# Outgoing and incoming scattering states of the Dirac–Coulomb problem

A continuum electron can be labelled by its angular momentum, or by the direction and spin with which it arrives or leaves. We build the states of the second kind from those of the first, normalise them, and apply them to the photoionisation of hydrogen. Answer each **Predict** prompt before reading on.

## 1. Premises and conventions

Set $\hbar=c=1$. One electron of mass $m$ and charge $-e$ moves in the field of a fixed point nucleus of charge $Ze$:

$$H=-i\boldsymbol\alpha\cdot\nabla+\beta m-\frac ar,\qquad \boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad \beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.\tag{1}$$

Here $\boldsymbol\sigma$ are the Pauli matrices, $a=Z\alpha$, and $\alpha=e^2/4\pi$ is the fine-structure constant. We take $0<a<\sqrt3/2$, with $a=0$ as the free reference. Stationary states vary as $e^{-iEt}$. In the continuum $E>m$, the momentum is $p=\sqrt{E^2-m^2}$ and the speed is $v=p/E$.

Let $\chi_s$, $s=\pm\frac12$, be the unit eigenspinors of $\sigma_z$. With Condon–Shortley phases, the spherical spinors are

$$\Omega_{\kappa\mu}(\mathbf n)=\sum_s\langle l,\mu-s;\tfrac12,s|j\mu\rangle\,Y_{l,\mu-s}(\mathbf n)\,\chi_s ,$$

where $\kappa=-(l+1)$ for $j=l+\frac12$ and $\kappa=l$ for $j=l-\frac12$. We use their standard properties

$$\boldsymbol\sigma\cdot\mathbf L\,\Omega_{\kappa\mu}=-(\kappa+1)\Omega_{\kappa\mu},\qquad \boldsymbol\sigma\cdot\mathbf n\,\Omega_{\kappa\mu}=-\Omega_{-\kappa\mu},\qquad \Omega_{\kappa\mu}(-\mathbf n)=(-1)^l\Omega_{\kappa\mu}(\mathbf n).\tag{2}$$

They are orthonormal and complete on the unit sphere, whose delta function we write $\delta^2$:

$$\sum_{\kappa\mu}\Omega_{\kappa\mu}(\mathbf n)\,\Omega_{\kappa\mu}^\dagger(\mathbf n')=\delta^2(\mathbf n-\mathbf n')\,\mathbb 1 .\tag{3}$$

The two families of states are defined by their form at large $r$. In $\psi^{(+)}$ the *converging* spherical wave is that of a plane wave, so the scattered wave is outgoing. In $\psi^{(-)}$ the *diverging* wave is that of a plane wave, so the scattered wave is incoming. Both comparisons allow for a Coulomb phase common to all partial waves, which Section 3 supplies.

## 2. The radial equations

Write a partial wave with real radial functions $P$ and $Q$:

$$\psi_{E\kappa\mu}(\mathbf r)=\frac1r\begin{pmatrix}P(r)\,\Omega_{\kappa\mu}(\hat{\mathbf r})\\ iQ(r)\,\Omega_{-\kappa\mu}(\hat{\mathbf r})\end{pmatrix}.\tag{4}$$

The identity $\boldsymbol\sigma\cdot\nabla=\boldsymbol\sigma\cdot\hat{\mathbf r}\,(\partial_r-\boldsymbol\sigma\cdot\mathbf L/r)$ and (2) give, for any radial function $f$,

$$-i\boldsymbol\sigma\cdot\nabla\Big(\frac fr\,\Omega_{\kappa\mu}\Big)=\frac ir\Big(\frac{df}{dr}+\frac{\kappa f}r\Big)\Omega_{-\kappa\mu}.$$

The lower and upper halves of $H\psi=E\psi$ therefore become

$$\frac{dP}{dr}=-\frac\kappa rP+\Big(E+m+\frac ar\Big)Q,\qquad \frac{dQ}{dr}=\frac\kappa rQ-\Big(E-m+\frac ar\Big)P.\tag{5}$$

> **Predict.** If the $1/r$ terms are dropped, $P$ and $Q$ oscillate a quarter period apart. Which complex combination of them is a single running wave?

Without those terms, $P\propto\sqrt{E+m}\,\sin pr$ goes with $Q\propto\sqrt{E-m}\,\cos pr$. We therefore define

$$w=\frac Q{\sqrt{E-m}}+\frac{iP}{\sqrt{E+m}},\qquad \eta=\frac{aE}p,\qquad \eta'=\frac{am}p ,$$

so that $\eta>0$ for attraction. Because $a\sqrt{(E\pm m)/(E\mp m)}=\eta\pm\eta'$, the two equations (5) combine into

$$\frac{dw}{dr}=i\Big(p+\frac\eta r\Big)w+\frac{\kappa-i\eta'}r\,w^* .\tag{6}$$

## 3. The regular solution and its phase

Near the origin the $1/r$ terms of (5) admit the powers $r^{\pm\gamma}$, with $\gamma=\sqrt{\kappa^2-a^2}$. Our bound on $a$ gives $\gamma>\frac12$, so $r^{-\gamma}$ is not square integrable and is discarded. With Kummer's function $M={}_1F_1$, try

$$w=C\,(2pr)^\gamma e^{ipr}M(\gamma-i\eta,\,2\gamma+1,\,-2ipr).\tag{7}$$

Abbreviate $b=\gamma-i\eta$, $d=2\gamma+1$ and $u=-2ipr$. The relation $(u\,\partial_u+b)M(b,d,u)=bM(b+1,d,u)$ gives

$$r\frac{dw}{dr}-i(pr+\eta)w=C\,b\,(2pr)^\gamma e^{ipr}M(b+1,d,u).$$

Kummer's transformation $M(b^*,d,-u)=e^{-u}M(d-b^*,d,u)$, with $d-b^*=b+1$, gives

$$w^*=C^*(2pr)^\gamma e^{ipr}M(b+1,d,u).$$

Hence (7) solves (6) if $(\gamma-i\eta)C=(\kappa-i\eta')C^*$. The two sides have equal moduli because $\eta^2-\eta'^2=a^2$. Their phases agree if $C=|C|e^{i\xi_\kappa}$ with

$$\xi_\kappa=\frac12\Big(\arctan\frac\eta\gamma-\arctan\frac{\eta'}\kappa\Big)+\begin{cases}0,&\kappa>0,\\ \pi/2,&\kappa<0.\end{cases}\tag{8}$$

> **Predict.** Integrate the first term on the right of (6). Does the phase of $w$ approach $pr$ plus a constant?

It does not: the integral of $p+\eta/r$ contains a logarithm. To find the constant that accompanies it, use the large-$|u|$ form

$$M(b,d,u)\simeq\frac{\Gamma(d)}{\Gamma(d-b)}(-u)^{-b}+\frac{\Gamma(d)}{\Gamma(b)}\,e^u u^{b-d}.$$

The first term falls as $r^{-\gamma}$ and the second as $r^{-\gamma-1}$. Keeping the first, with $-u=2pr\,e^{i\pi/2}$,

$$w\simeq C\,\frac{\Gamma(2\gamma+1)\,e^{-\pi\eta/2}}{\Gamma(\gamma+1+i\eta)}\,e^{i(\Phi-\pi\gamma/2)},\qquad \Phi=pr+\eta\ln 2pr .$$

The phase $\Phi$ is the same for all $\kappa$. Now choose

$$|C|=\frac{e^{\pi\eta/2}\,|\Gamma(\gamma+1+i\eta)|}{\Gamma(2\gamma+1)\sqrt{\pi p}}\tag{9}$$

and define the phase shift

$$\sigma_\kappa=\xi_\kappa-\arg\Gamma(\gamma+1+i\eta)+\frac\pi2(l-\gamma).\tag{10}$$

Then $w\simeq e^{i\Theta}/\sqrt{\pi p}$ with $\Theta=\Phi-l\pi/2+\sigma_\kappa$, that is,

$$P\simeq\sqrt{\frac{E+m}{\pi p}}\,\sin\Theta,\qquad Q\simeq\sqrt{\frac{E-m}{\pi p}}\,\cos\Theta.\tag{11}$$

For $a=0$, equations (8) and (10) give $\sigma_\kappa=0$ for both signs of $\kappa$. In the nonrelativistic limit, $\gamma\to|\kappa|$ and $\eta'\to\eta$, they give $\arg\Gamma(l+1-i\eta)$ for both values of $j$; for $\kappa<0$ this follows from $\Gamma(l+2+i\eta)=(l+1+i\eta)\Gamma(l+1+i\eta)$. A difference between the two phase shifts of one $l$ is thus a relativistic effect.

## 4. Energy normalisation

> **Predict.** Can the overlap of two continuum solutions be found from (11), without integrating over the interior?

It can, because the integrand is a derivative. Let a tilde mark the solution of the same $\kappa$ at energy $\tilde E$. Equations (5) give

$$\frac d{dr}\big(P\tilde Q-Q\tilde P\big)=(E-\tilde E)\big(P\tilde P+Q\tilde Q\big).$$

The bracket on the left vanishes at the origin. At a large radius $r$, (11) turns it into a term in $\sin(\Theta-\tilde\Theta)$ and a term in $\sin(\Theta+\tilde\Theta)$. The coefficient of the second vanishes at $\tilde E=E$, so after division by $E-\tilde E$ that term is bounded and oscillates to zero as a distribution. The coefficient of the first equals $\sqrt{E^2-m^2}/\pi p=1/\pi$ at $\tilde E=E$. Since $\partial\Theta/\partial E=r/v+O(\ln r)$ grows without bound,

$$\int_0^r\big(P\tilde P+Q\tilde Q\big)\,dr'\simeq\frac{\sin(\Theta-\tilde\Theta)}{\pi(E-\tilde E)}\;\longrightarrow\;\delta(E-\tilde E).$$

Together with the orthonormality of the spherical spinors, this shows that (9) normalises on the energy scale:

$$\langle\psi_{E'\kappa'\mu'}|\psi_{E\kappa\mu}\rangle=\delta(E-E')\,\delta_{\kappa\kappa'}\delta_{\mu\mu'}.\tag{12}$$

## 5. The plane wave and the meaning of the spin label

Define the $4\times2$ matrix

$$U(\mathbf n)=\frac1{\sqrt{2E}}\begin{pmatrix}\sqrt{E+m}\;\mathbb 1\\ \sqrt{E-m}\;\boldsymbol\sigma\cdot\mathbf n\end{pmatrix},\qquad U^\dagger U=\mathbb 1 .$$

The boost from rest to momentum $p\mathbf n$ acts on Dirac spinors as $\big(\sqrt{E+m}+\sqrt{E-m}\,\boldsymbol\alpha\cdot\mathbf n\big)/\sqrt{2m}$. It turns the rest spinor $(\chi_s,0)$ into $\sqrt{E/m}\,U(\mathbf n)\chi_s$. So $\chi_s$ is the spin state in the rest frame reached by a pure boost.

Since $d^3p=pE\,dE\,d^2\hat p$, the plane wave normalised to $\delta(E-E')\,\delta^2(\hat{\mathbf p}-\hat{\mathbf p}')$ is

$$\phi_{\mathbf ps}=\sqrt{\frac{pE}{(2\pi)^3}}\;U(\hat{\mathbf p})\chi_s\,e^{i\mathbf p\cdot\mathbf r}.$$

> **Predict.** Expand $\phi_{\mathbf ps}$ in the free partial waves $\psi^0_{E\kappa\mu}$, normalised by (12). What numerical factor stands in front of the sum?

Coupling the orbital angular momentum to the spin is a unitary change of basis within each $l$. Rayleigh's expansion in spherical Bessel functions $j_l$ can therefore be written

$$e^{i\mathbf p\cdot\mathbf r}\chi_s=4\pi\sum_{\kappa\mu}i^l j_l(pr)\,\Omega_{\kappa\mu}(\hat{\mathbf r})\,\big[\Omega^\dagger_{\kappa\mu}(\hat{\mathbf p})\chi_s\big].$$

In the upper half of $\phi_{\mathbf ps}$ the radial factor is then

$$4\pi\sqrt{\frac{pE}{(2\pi)^3}}\sqrt{\frac{E+m}{2E}}\;j_l(pr)=\frac1r\sqrt{\frac{E+m}{\pi p}}\;pr\,j_l(pr).$$

Because $pr\,j_l(pr)\simeq\sin(pr-l\pi/2)$, this is the regular free solution $P/r$ with the amplitude (11). The lower halves agree too, since for a free solution the lower half is $-i\boldsymbol\sigma\cdot\nabla/(E+m)$ applied to the upper. The factor is one:

$$\phi_{\mathbf ps}=\sum_{\kappa\mu}i^l\,\big[\Omega^\dagger_{\kappa\mu}(\hat{\mathbf p})\chi_s\big]\,\psi^0_{E\kappa\mu}.\tag{13}$$

## 6. Imposing the boundary conditions

Insert (11) into (4), replace $\Omega_{-\kappa\mu}$ by $-\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa\mu}$, and split the sine and cosine into exponentials. The parity relation in (2) absorbs the factor $i^l e^{il\pi/2}=(-1)^l$ of the converging term, leaving

$$i^l\psi_{E\kappa\mu}\simeq\frac1{ir\sqrt{2\pi v}}\Big[e^{i\Phi}e^{i\sigma_\kappa}\,U(\hat{\mathbf r})\,\Omega_{\kappa\mu}(\hat{\mathbf r})-e^{-i\Phi}e^{-i\sigma_\kappa}\,U(-\hat{\mathbf r})\,\Omega_{\kappa\mu}(-\hat{\mathbf r})\Big].\tag{14}$$

The first term diverges from the nucleus and the second converges on it. The free partial wave has the same form with $\sigma_\kappa=0$ and $\Phi=pr$.

> **Predict.** By what must each term of (13) be multiplied so that the Coulomb sum keeps the converging wave of the plane wave? And so that it keeps the diverging wave?

The converging term carries $e^{-i\sigma_\kappa}$, which is cancelled by $e^{+i\sigma_\kappa}$. The diverging term carries $e^{+i\sigma_\kappa}$, which is cancelled by $e^{-i\sigma_\kappa}$. The spherical spinors are linearly independent, so each condition fixes every coefficient. The result is

$$\boxed{\;\psi^{(\pm)}_{\mathbf ps}(\mathbf r)=\sum_{\kappa\mu}i^l\,e^{\pm i\sigma_\kappa}\,\big[\Omega^\dagger_{\kappa\mu}(\hat{\mathbf p})\chi_s\big]\,\frac1r\begin{pmatrix}P_{E\kappa}\,\Omega_{\kappa\mu}(\hat{\mathbf r})\\ iQ_{E\kappa}\,\Omega_{-\kappa\mu}(\hat{\mathbf r})\end{pmatrix}\;}\tag{15}$$

with $P_{E\kappa}=\sqrt{E+m}\,\operatorname{Im}w$ and $Q_{E\kappa}=\sqrt{E-m}\,\operatorname{Re}w$. Adding $\pi$ to $\xi_\kappa$ reverses the signs of $P$, $Q$ and $e^{\pm i\sigma_\kappa}$ together, so (15) does not depend on the branch chosen in (8).

We read the large-$r$ form of (15) as a distribution in $\hat{\mathbf p}$. It is to be integrated against an amplitude containing finitely many spherical spinors, so the limit may be taken term by term. Define

$$S_\pm(\mathbf n,\mathbf n')=\sum_{\kappa\mu}e^{\pm2i\sigma_\kappa}\,\Omega_{\kappa\mu}(\mathbf n)\,\Omega^\dagger_{\kappa\mu}(\mathbf n').$$

Then (14) and the completeness relation (3) give

$$\psi^{(+)}_{\mathbf ps}\simeq\frac{e^{i\Phi}\,U(\hat{\mathbf r})\,S_+(\hat{\mathbf r},\hat{\mathbf p})-e^{-i\Phi}\,U(\hat{\mathbf p})\,\delta^2(\hat{\mathbf r}+\hat{\mathbf p})}{ir\sqrt{2\pi v}}\,\chi_s,\tag{16}$$

$$\psi^{(-)}_{\mathbf ps}\simeq\frac{e^{i\Phi}\,U(\hat{\mathbf p})\,\delta^2(\hat{\mathbf r}-\hat{\mathbf p})-e^{-i\Phi}\,U(-\hat{\mathbf r})\,S_-(-\hat{\mathbf r},\hat{\mathbf p})}{ir\sqrt{2\pi v}}\,\chi_s.\tag{17}$$

> **Predict.** Do the phase shifts survive in the overlap of two states of the same family?

They do not. Equation (12) pairs equal $E$, $\kappa$ and $\mu$, the phases cancel, and (3) sums what remains:

$$\langle\psi^{(\pm)}_{\mathbf p's'}|\psi^{(\pm)}_{\mathbf ps}\rangle=\delta(E-E')\sum_{\kappa\mu}\chi_{s'}^\dagger\Omega_{\kappa\mu}(\hat{\mathbf p}')\,\Omega^\dagger_{\kappa\mu}(\hat{\mathbf p})\chi_s=\delta(E-E')\,\delta^2(\hat{\mathbf p}-\hat{\mathbf p}')\,\delta_{ss'}.\tag{18}$$

Likewise, the orthonormality of the spherical spinors gives

$$\sum_s\int d^2\hat p\;|\psi^{(\pm)}_{\mathbf ps}\rangle\langle\psi^{(\pm)}_{\mathbf ps}|=\sum_{\kappa\mu}|\psi_{E\kappa\mu}\rangle\langle\psi_{E\kappa\mu}|,$$

so each family by itself spans the continuum at energy $E$.

## 7. Time reversal

On two-component spinors define $\tau=-i\sigma_yK$, where $K$ is complex conjugation. The time-reversal operator $\mathcal T$ applies $\tau$ to both halves of a Dirac spinor. Direct evaluation gives $\tau\chi_s=(-1)^{1/2-s}\chi_{-s}$.

> **Predict.** $\mathcal T$ conjugates $e^{i\sigma_\kappa}$ and so turns a $(+)$ state into a $(-)$ state. Which momentum and spin labels does that state carry?

Use $Y_{lq}^*=(-1)^qY_{l,-q}$, and the factor $(-1)^{l+1/2-j}$ that a Clebsch–Gordan coefficient acquires when all projections are reversed. They give

$$\tau\,\Omega_{\kappa\mu}=\epsilon\,\Omega_{\kappa,-\mu},\qquad \epsilon=(-1)^{l-j+\mu}.$$

For $\Omega_{-\kappa\mu}$ the orbital number differs by one, which reverses $\epsilon$. Conjugating the $i$ in (4) reverses it back, so $\mathcal T\psi_{E\kappa\mu}=\epsilon\,\psi_{E\kappa,-\mu}$. Because $\tau$ is antiunitary,

$$\big[\Omega^\dagger_{\kappa\mu}\chi_s\big]^*=\epsilon\,\Omega^\dagger_{\kappa,-\mu}\,\tau\chi_s .$$

The two factors $\epsilon$ multiply to one. Finally, $(-i)^l\,\Omega^\dagger(\hat{\mathbf p})=i^l\,\Omega^\dagger(-\hat{\mathbf p})$ by parity. Renaming $-\mu$ as $\mu$ in the sum yields

$$\mathcal T\psi^{(+)}_{\mathbf ps}=(-1)^{1/2-s}\,\psi^{(-)}_{-\mathbf p,-s}.\tag{19}$$

Up to this sign, $\psi^{(-)}$ is the time reverse of the $\psi^{(+)}$ with opposite momentum and opposite spin.

## 8. Which state describes an emitted electron?

> **Predict.** An electron leaves the atom with momentum $\mathbf p$ and spin $s$. Is the amplitude for this the projection on $\psi^{(+)}$ or on $\psi^{(-)}$?

Form the packet

$$\Psi(t)=\sum_s\int dE\,d^2\hat p\;g_s(E,\hat{\mathbf p})\,e^{-iEt}\,\psi^{(-)}_{\mathbf ps}.$$

Let $g=\sum_sg_s\chi_s$ contain finitely many spherical spinors, be smooth in $E$, and vanish outside a finite interval above $m$. As $t\to+\infty$ the energy integral tends to zero in any bounded region, by the Riemann–Lebesgue lemma, so we may use (17). The converging term has the phase $-\Phi-Et$, which has no stationary point at large positive $t$ and large $r$. The diverging term remains:

$$\Psi\simeq\frac1{ir}\int\frac{dE}{\sqrt{2\pi v}}\;e^{i(\Phi-Et)}\,U(\hat{\mathbf r})\,g(E,\hat{\mathbf r}).$$

Its phase is stationary where $\partial_E\Phi=t$, that is, at $r=vt+O(\ln t)$. The stationary-phase formula gives $r^2\Psi^\dagger\Psi\simeq g^\dagger g/(v|\partial_E^2\Phi|)$. Differentiating the stationarity condition at fixed $t$ gives $dr\simeq v|\partial_E^2\Phi|\,dE$. Hence

$$\Psi^\dagger\Psi\,r^2dr\,d^2\hat r\;\longrightarrow\;\sum_s|g_s(E,\hat{\mathbf r})|^2\,dE\,d^2\hat r .\tag{20}$$

The local spinor $U(\hat{\mathbf r})g$ is that of a free electron with momentum $p\hat{\mathbf r}$ and rest-frame spin state $g$. By (18), $g_s=\langle\psi^{(-)}_{\mathbf ps}|\Psi(0)\rangle$. This projection is therefore the amplitude for emission with momentum $\mathbf p$ and spin $s$. The same argument applied to (16) at $t\to-\infty$ shows that $\psi^{(+)}$ labels the electron by how it arrives.

## 9. Illustration: hydrogen 1s at a photon energy of 30 eV

Take $Z=1$ and an unpolarised ground state. The light has angular frequency $\omega$ and is linearly polarised along $z$. We treat its electric field $\mathcal E\cos\omega t$ to first order and as uniform over the atom. The results below belong to this dipole model with a fixed point nucleus.

The perturbation is $e\mathcal Ez\cos\omega t$. By (18) the final states have unit density per energy and solid angle, so the golden rule gives the rate $2\pi(e\mathcal E/2)^2|\mathcal M_{ss_0}|^2$ per solid angle, with $\mathcal M_{ss_0}=\langle\psi^{(-)}_{\mathbf ps}|z|\psi_{1s,s_0}\rangle$. Divide by the photon flux $\mathcal E^2/2\omega$, average over the initial projection $s_0$ and sum over $s$:

$$\frac{d\sigma_{\rm ion}}{d^2\hat p}=4\pi^2\alpha\omega\;\tfrac12\operatorname{Tr}\mathcal M\mathcal M^\dagger .\tag{21}$$

The ground state has $\kappa=-1$ and energy $m\gamma_1$, where $\gamma_1=\sqrt{1-a^2}$, so $E=m\gamma_1+\omega$. With $\lambda=ma$, substitution in (5) verifies its normalised radial functions

$$\begin{pmatrix}P_0\\Q_0\end{pmatrix}=N\begin{pmatrix}\sqrt{1+\gamma_1}\\-\sqrt{1-\gamma_1}\end{pmatrix}r^{\gamma_1}e^{-\lambda r},\qquad N^2=\frac{(2\lambda)^{2\gamma_1+1}}{2\,\Gamma(2\gamma_1+1)}.$$

> **Predict.** Which terms of (15) contribute to $\mathcal M$?

Let $\theta$ be the angle from the $z$ axis. The function $\cos\theta\,\Omega_{-1,s_0}=\cos\theta\,\chi_{s_0}/\sqrt{4\pi}$ has $l=1$, so the contributing channels are $\kappa=1$ ($p_{1/2}$) and $\kappa=-2$ ($p_{3/2}$). The lower halves have the same angular integral as the upper halves, by (2) and $(\boldsymbol\sigma\cdot\hat{\mathbf r})^2=1$. Each channel thus enters through

$$D_\kappa=R_\kappa e^{i\sigma_\kappa},\qquad R_\kappa=\int_0^\infty r\,\big(P_{E\kappa}P_0+Q_{E\kappa}Q_0\big)\,dr .$$

The plus sign in the exponent comes from conjugating $\psi^{(-)}$. Inserting (7) and using the Laplace transform of Kummer's function, with $\nu=\gamma+\gamma_1+2$, gives

$$R_\kappa=N\Big[\sqrt{(E+m)(1+\gamma_1)}\,\operatorname{Im}J-\sqrt{(E-m)(1-\gamma_1)}\,\operatorname{Re}J\Big],$$

$$J=\int_0^\infty r^{\gamma_1+1}e^{-\lambda r}w\,dr=\frac{C\,(2p)^\gamma\,\Gamma(\nu)}{(\lambda-ip)^\nu}\;{}_2F_1\Big(\gamma-i\eta,\nu;2\gamma+1;\frac{2p}{p+i\lambda}\Big),\tag{22}$$

with principal branches.

The sums over $\mu$ are projectors within $l=1$. By (2) they equal $(2+\boldsymbol\sigma\cdot\mathbf L)/3$ for $\kappa=-2$ and $(1-\boldsymbol\sigma\cdot\mathbf L)/3$ for $\kappa=1$. Evaluated at the direction $\hat{\mathbf p}$, $\boldsymbol\sigma\cdot\mathbf L\cos\theta=-i\boldsymbol\sigma\cdot(\hat{\mathbf p}\times\hat{\mathbf z})$, and so

$$\mathcal M=\frac{-i}{3\sqrt{4\pi}}\Big[(2D_{-2}+D_1)\cos\theta-i(D_{-2}-D_1)\,\boldsymbol\sigma\cdot(\hat{\mathbf p}\times\hat{\mathbf z})\Big].$$

With $\Delta=\sigma_{-2}-\sigma_1$, define

$$A=|2D_{-2}+D_1|^2=(2R_{-2}+R_1)^2-8R_1R_{-2}\sin^2(\Delta/2),$$

$$B=|D_{-2}-D_1|^2=(R_{-2}-R_1)^2+4R_1R_{-2}\sin^2(\Delta/2).$$

Multiplying out,

$$36\pi\,\mathcal M\mathcal M^\dagger=A\cos^2\theta+B\sin^2\theta+6R_1R_{-2}\sin\Delta\,\cos\theta\;\boldsymbol\sigma\cdot(\hat{\mathbf p}\times\hat{\mathbf z}).\tag{23}$$

The last term is traceless, so (21) becomes

$$\frac{d\sigma_{\rm ion}}{d^2\hat p}=\frac{\pi\alpha\omega}9\big(A\cos^2\theta+B\sin^2\theta\big)=\frac{\sigma_{\rm ion}}{4\pi}\Big[1+\beta_2\,\frac{3\cos^2\theta-1}2\Big],\tag{24}$$

$$\sigma_{\rm ion}=\frac{4\pi^2\alpha\omega}9\big(2R_{-2}^2+R_1^2\big),\qquad 2-\beta_2=\frac{6B}{A+2B}.$$

> **Predict.** Is any electron emitted at right angles to the polarisation?

If the two channels were identical, $B$ would vanish and the distribution would be proportional to $\cos^2\theta$. Emission at $\theta=\pi/2$ therefore measures their difference.

The binding energy is $m(1-\gamma_1)$ = 13.61 eV, which leaves a kinetic energy of 16.39 eV and gives $\eta$ = 0.9110. Equations (10) and (22) yield the following values, with $a_0=1/m\alpha$ and $E_h=m\alpha^2$.

| Channel | $\sigma_\kappa$ (rad) | $R_\kappa$ ($a_0E_h^{-1/2}$) |
|---|---|---|
| $p_{1/2}$, $\kappa=1$ | -0.431922 | 0.487522 |
| $p_{3/2}$, $\kappa=-2$ | -0.431972 | 0.487568 |

The phase difference is $\Delta$ = −4.99 × 10⁻⁵ rad, and $R_{-2}/R_1-1$ = 9.42 × 10⁻⁵. The total cross section is 7.05 × 10⁻¹⁹ cm², distributed as follows.

| $\theta$ | $d\sigma_{\rm ion}/d^2\hat p$ (cm²/sr) |
|---|---|
| $0$ | 1.68 × 10⁻¹⁹ |
| $\pi/6$ | 1.26 × 10⁻¹⁹ |
| $\pi/4$ | 8.41 × 10⁻²⁰ |
| $\pi/3$ | 4.21 × 10⁻²⁰ |
| $\pi/2$ | 2.12 × 10⁻²⁸ |

The node of $\cos^2\theta$ is filled to a fraction $B/A$ = 1.26 × 10⁻⁹ of the maximum, and $2-\beta_2$ = 7.57 × 10⁻⁹.

> **Predict.** What would change if $\psi^{(+)}$ were mistakenly used as the final state?

The mistake replaces $\Delta$ by $-\Delta$. Both $A$ and $B$ are even in $\Delta$, so (24) would be unchanged. The rest-frame spin density matrix of the emitted electron, however, is $\mathcal M\mathcal M^\dagger/\operatorname{Tr}\mathcal M\mathcal M^\dagger$, and (23) gives the polarisation

$$\langle\boldsymbol\sigma\rangle=\frac{6R_1R_{-2}\sin\Delta\,\cos\theta}{A\cos^2\theta+B\sin^2\theta}\;\hat{\mathbf p}\times\hat{\mathbf z},$$

which is odd in $\Delta$. At $\theta=\pi/4$ its component along the unit vector parallel to $\hat{\mathbf p}\times\hat{\mathbf z}$ is −3.33 × 10⁻⁵. Projecting on $\psi^{(+)}$ instead of $\psi^{(-)}$ would give this polarisation the wrong sign.

The correct final state $\psi^{(-)}$ and the mistaken $\psi^{(+)}$ give mirror-image polarisations, plotted below against $\pi/2-\theta$ for hydrogen at a photon energy of 30 eV. Both are tiny at most angles, but in this dipole model their magnitude reaches 0.47 at $\pi/2-\theta$ = 3.55 × 10⁻⁵ rad, where $A\cos^2\theta=B\sin^2\theta$. The choice of state thus matters most close to the node of $\cos^2\theta$, where very few electrons are emitted.

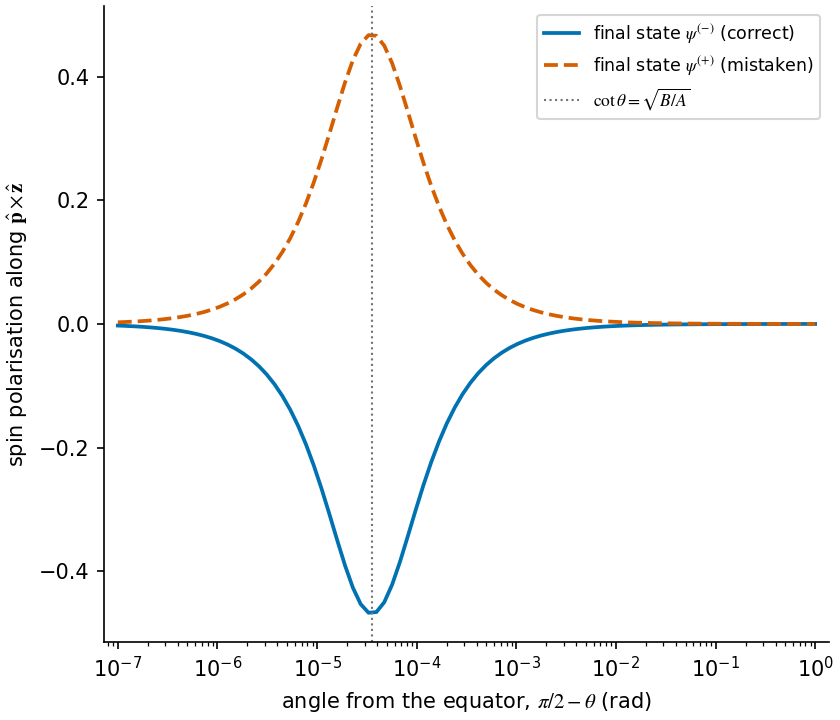

